Dear colleague,

A tungsten paste layer and the alumina tape under it bend during co-firing when their free shrinkage rates differ. Two balances, one of force and one of moment, fix the rate of bending. The problems below build that rate step by step, and the last one puts in numbers for a model bilayer.

CONVENTIONS

Layer 1 is the paste, on top, with thickness h₁. Layer 2 is the tape, with thickness h₂. The height z is measured upward from the interface, so the paste fills 0 < z < h₁ and the tape fills −h₂ < z < 0. The total thickness is H = h₁ + h₂.

The uniaxial viscosities are η₁ and η₂. The two ratios are m = h₁/h₂ and n = η₁/η₂.

The free linear strain rates, which each layer would have alone, are f₁ and f₂. They are negative for shrinkage. The mismatch is D = f₁ − f₂, so D > 0 means that the paste shrinks more slowly than the tape.

The curvature κ is positive when the sheet is convex on the paste side, and K = dκ/dt is the camber rate. Tensile stress is positive.

PREMISES

(i) Each layer is uniform, isotropic and linearly viscous, and both have the same viscous Poisson ratio ν, with −1 < ν ≤ 1/2.
(ii) The layers are bonded, and straight lines normal to the sheet stay straight and normal.
(iii) Gravity, friction with the setter, inertia and all other outside loads are set to zero.
(iv) The sheet is flat at the instant considered, κ = 0, and the region treated lies away from the edges, where strain rate and stress do not vary along the plane. No direction in the plane is singled out.

PROBLEM 1. The stress in one layer

The viscous law for the x direction is

r_x = f + [σ_x − ν(σ_y + σ_z)]/η,

and the law for y follows by exchanging x and y. Here r_x is the actual strain rate and f the free one. Find the in-plane stress when r_x = r_y = r and σ_z = 0.

Solution. Subtract the law for y from the law for x:

0 = (1 + ν)(σ_x − σ_y)/η.

Since 1 + ν > 0, the two stresses are equal; call them σ. The law for x then reads r = f + (1 − ν)σ/η, which gives

σ = B(r − f), with B = η/(1 − ν).

B is the biaxial viscosity. Because ν is common to both layers, the factor 1 − ν cancels in the ratio, and B₁/B₂ = η₁/η₂ = n. The uniaxial ratio n therefore serves for a sheet that bends equally in both directions.

PROBLEM 2. The strain rate across the thickness

Show that a flat sheet that starts to bend has the in-plane strain rate r(z) = r₀ + Kz, where r₀ is the rate at the interface, even though the layers also change their thickness.

Solution. Take a line element of length ℓ₀ in the interface. The normals at its two ends enclose the angle κℓ₀. At height z the element between the same normals has the length

ℓ(z) = ℓ₀(1 + κz).

For a material line, z itself depends on time. The strain rate is the time derivative of ln ℓ:

r = (dℓ₀/dt)/ℓ₀ + (z dκ/dt + κ dz/dt)/(1 + κz).

At κ = 0 the term with dz/dt drops out and the denominator becomes 1. What remains is r = r₀ + Kz.

Equal bending in two directions also passes a test of geometry. It gives the interface the Gaussian curvature κ², whose rate of change is 2κK. This vanishes at κ = 0, so a uniform r₀ is compatible with the onset of bending.

PROBLEM 3. The two balances

Write the conditions that fix r₀ and K.

Solution. Cut the sheet along a plane normal to it. The part beyond the cut carries no outside load, so the force and the moment per unit width that pass through the cut are both zero:

∫ σ dz = 0 and ∫ σz dz = 0, from −h₂ to h₁.

Measure the interface rate from the free rate of the tape, a = r₀ − f₂. By Problems 1 and 2 the stresses are

paste: σ = B₁(a − D + Kz),
tape: σ = B₂(a + Kz).

Define the three stiffness sums

S₀ = B₁h₁ + B₂h₂,
S₁ = (B₁h₁² − B₂h₂²)/2,
S₂ = (B₁h₁³ + B₂h₂³)/3.

The minus sign in S₁ arises because the tape lies at negative z. Integration turns the balances into

force: S₀a + S₁K = B₁h₁D,
moment: S₁a + S₂K = B₁h₁²D/2.

Two linear equations now stand for two unknowns. The free rates enter K through their difference D alone: a shrinkage rate common to both layers changes r₀ and leaves K as it is.

PROBLEM 4. The camber rate in terms of the layer data

Solve the two balances for K.

Solution. Multiply the moment equation by S₀, the force equation by S₁, and subtract:

(S₀S₂ − S₁²)K = B₁h₁D(S₀h₁/2 − S₁).

On the right, the terms in B₁h₁² cancel:

S₀h₁/2 − S₁ = (B₂h₁h₂ + B₂h₂²)/2 = B₂h₂H/2.

On the left, the square of each biaxial viscosity has the factor 1/3 − 1/4 = 1/12. The mixed terms are B₁B₂[(h₁h₂³ + h₁³h₂)/3 + h₁²h₂²/2]. Together,

S₀S₂ − S₁² = Q/12,
Q = B₁²h₁⁴ + B₂²h₂⁴ + 2B₁B₂h₁h₂(2h₁² + 3h₁h₂ + 2h₂²).

Every term of Q is positive, so the solution exists and is unique:

K = 6B₁B₂h₁h₂HD/Q.

K has the sign of D. If the paste shrinks more slowly, the sheet becomes convex on the paste side.

PROBLEM 5. The camber rate in terms of ratios

Express K by m, n, H and D. Test the result by turning the sheet over, and find its limit for a thin paste layer.

Solution. Divide numerator and denominator by B₂²h₂⁴. The denominator becomes

q = m⁴n² + 2mn(2m² + 3m + 2) + 1.

The numerator becomes 6mn(1 + m)D/h₂, and 1/h₂ = (1 + m)/H. Hence

K = g D/H, with g = 6mn(1 + m)²/q.

This is the camber rate of the co-fired bilayer. The factor g is a pure number.

Turning the sheet over exchanges the names of the layers. Then m becomes 1/m, n becomes 1/n, and D becomes −D. The curvature, now counted from the other face, changes sign as well, so g must stay the same. Insert 1/m and 1/n and multiply numerator and denominator by m⁴n². The numerator returns to 6mn(1 + m)², and the denominator to 1 + 2mn(2 + 3m + 2m²) + m⁴n² = q. The test is passed.

For m → 0 at fixed n, q tends to 1 and g/m tends to 6n. With H → h₂ the leading form is

K → 6n h₁D/h₂².

In this limit the camber rate is proportional to the paste thickness and to the viscosity ratio.

PROBLEM 6. A bound that needs no viscosity

You know H and D but neither viscosity. How large can the camber rate be?

Solution. Form the difference

3/2 − g = 3[q − 4mn(1 + m)²]/(2q).

In the bracket the terms 4mn and 4m³n cancel, and 6m²n − 8m²n = −2m²n is left beside m⁴n² + 1. The bracket is therefore a perfect square:

3/2 − g = 3(m²n − 1)²/(2q) ≥ 0.

Hence |K| ≤ 3|D|/(2H) for every thickness ratio and every viscosity ratio. The bound is reached when m²n = 1, that is, when η₁h₁² = η₂h₂².

For your measurements this means the following: under the premises above, a camber rate K seen on a flat sheet proves a mismatch of at least 2H|K|/3.

PROBLEM 7. What one camber reading says about the viscosity ratio

Suppose K, H, D and m are known, with D ≠ 0. Can n be found?

Solution. Divide numerator and denominator of g by n:

g = 6m(1 + m)²/[m⁴n + 1/n + 2m(2m² + 3m + 2)].

The viscosity ratio enters through the sum m⁴n + 1/n. Replace n by

n′ = 1/(m⁴n).

The two terms of the sum trade places and g is unchanged. For a given g the condition on n is a quadratic equation, so it has no further roots. One reading thus leaves two candidates, n and n′, which coincide when m²n = 1.

A second bilayer of the same two materials in the same state, with another thickness ratio M, removes the doubt. Its candidates are n and 1/(M⁴n). Because M differs from m, the two partners 1/(m⁴n) and 1/(M⁴n) differ, and the value common to both pairs is the true n.

PROBLEM 8. Interface shrinkage and mean stress

Find the strain rate of the interface and the mean stress in each layer.

Solution. Eliminate K from the balances of Problem 3:

(S₀S₂ − S₁²)a = B₁h₁D(S₂ − S₁h₁/2).

The bracket on the right equals (B₁h₁³ + 3B₂h₁h₂² + 4B₂h₂³)/12. Division by B₂²h₂⁴, as in Problem 5, gives

a = D mn(m³n + 3m + 4)/q, and r₀ = f₂ + a.

The stress is linear in z within the paste, so its mean is its value at z = h₁/2:

σ̄₁ = B₁(a − D + Kh₁/2).

Two pieces are needed. First, a − D = −D(1 + 3m²n + 4m³n)/q. Second, h₁/H = m/(1 + m), so Kh₁/2 = 3m²n(1 + m)D/q. Their sum is short:

σ̄₁ = −B₁D(1 + m³n)/q.

The force balance h₁σ̄₁ + h₂σ̄₂ = 0 gives the tape's mean stress, σ̄₂ = −mσ̄₁. For D > 0 the paste is compressed on average and the tape is stretched.

PROBLEM 9. From camber rate to a height you can record

A gauge line of length L lies along the sheet within the region of uniform curvature. How fast does its midpoint rise above the chord through its ends?

Solution. The line bends into an arc of radius 1/κ and half angle κL/2. The height of the arc above its chord is

w = [1 − cos(κL/2)]/κ.

For κ → 0, w/κ tends to L²/8, so ∂w/∂κ = L²/8 at κ = 0. The gauge line also shrinks, but ∂w/∂L = sin(κL/2)/2 vanishes at κ = 0. The rate at the flat instant is therefore

dw/dt = KL²/8.

A gauge line twice as long gives four times the signal.

PROBLEM 10. Tungsten paste on alumina tape

A continuous tungsten paste layer of 20 µm lies on an alumina tape of 200 µm. At the instant considered the sheet is flat. The model takes these parameters as assumed:

paste viscosity η₁ = 10 GPa s,
tape viscosity η₂ = 2 GPa s,
common viscous Poisson ratio ν = 0.2,
free shrinkage rate of the paste, −f₁ = 2 × 10⁻⁵ s⁻¹,
free shrinkage rate of the tape, −f₂ = 5 × 10⁻⁵ s⁻¹.

(a) Find the camber rate and its direction.
(b) Find the rate of rise over a gauge line of 10 mm.
(c) Find the interface shrinkage rate and the mean stresses.
(d) Say which viscosity ratios the camber rate would admit if n were unknown, and how a second sheet with 40 µm of paste on the same tape decides between them.

Solution.

(a) The ratios are m = 0.100 and n = 5, the total thickness is H = 220 µm, and the mismatch is D = 3.00 × 10⁻⁵ s⁻¹. The denominator is q = 3.32, and the pure number is g = 1.09, below its bound of 3/2. The camber rate is

K = gD/H = 0.149 m⁻¹ s⁻¹.

D is positive, so the sheet becomes convex on the paste side. With the paste on top, the middle rises relative to the ends.

(b) The midpoint of the gauge line rises above its chord at

dw/dt = KL²/8 = 1.86 µm/s.

(c) The interface shrinks at 3.06 × 10⁻⁵ s⁻¹, which lies between the two free rates. The biaxial viscosity of the paste is B₁ = η₁/(1 − ν) = 12.5 GPa s. The paste carries a mean compressive stress of 113 kPa, and the tape a mean tensile stress of 11.3 kPa.

(d) By Problem 7, the same K belongs to n = 5 and to n′ = 1/(m⁴n) = 2000. The second sheet has the thickness ratio M = 0.200. With the viscosities and free rates unchanged, it would start to bend at

0.169 m⁻¹ s⁻¹ for the first candidate,
0.0506 m⁻¹ s⁻¹ for the second.

The reading on the second sheet selects the candidate.

The first sheet, with 20 µm of paste, has the same camber rate at both candidates, whereas the second, with 40 µm, bends much more slowly at n′ than at n. The curves show K against the viscosity ratio η₁/η₂, with the tape thickness held at 200 µm and the mismatch at D = 3.00 × 10⁻⁵ s⁻¹.

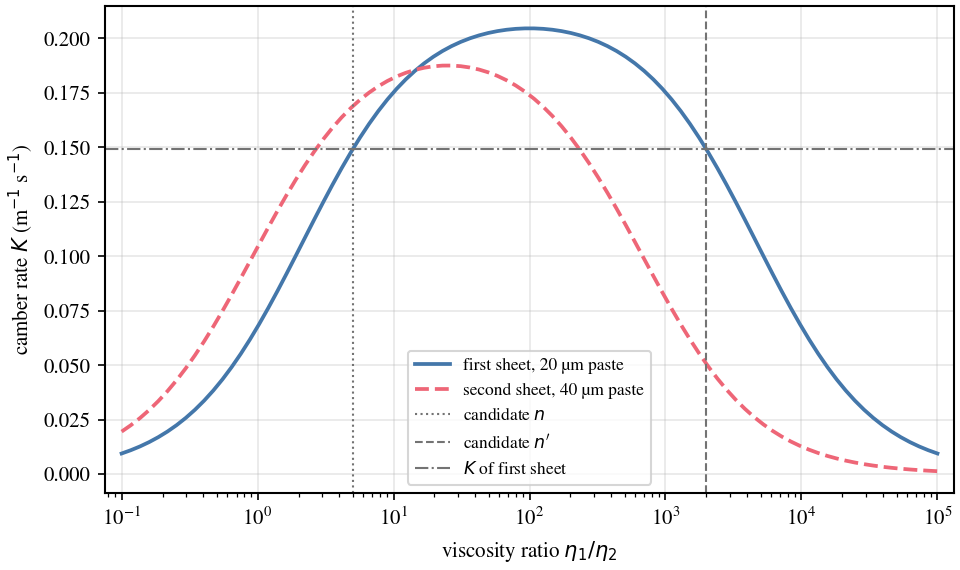

These numbers belong to the model with its assumed viscosities and free rates. For a sheet that meets premises (i)–(iv), the camber rate follows from K = gD/H with that sheet's own f₁, f₂, η₁, η₂, h₁ and h₂, all taken at the same instant of the firing.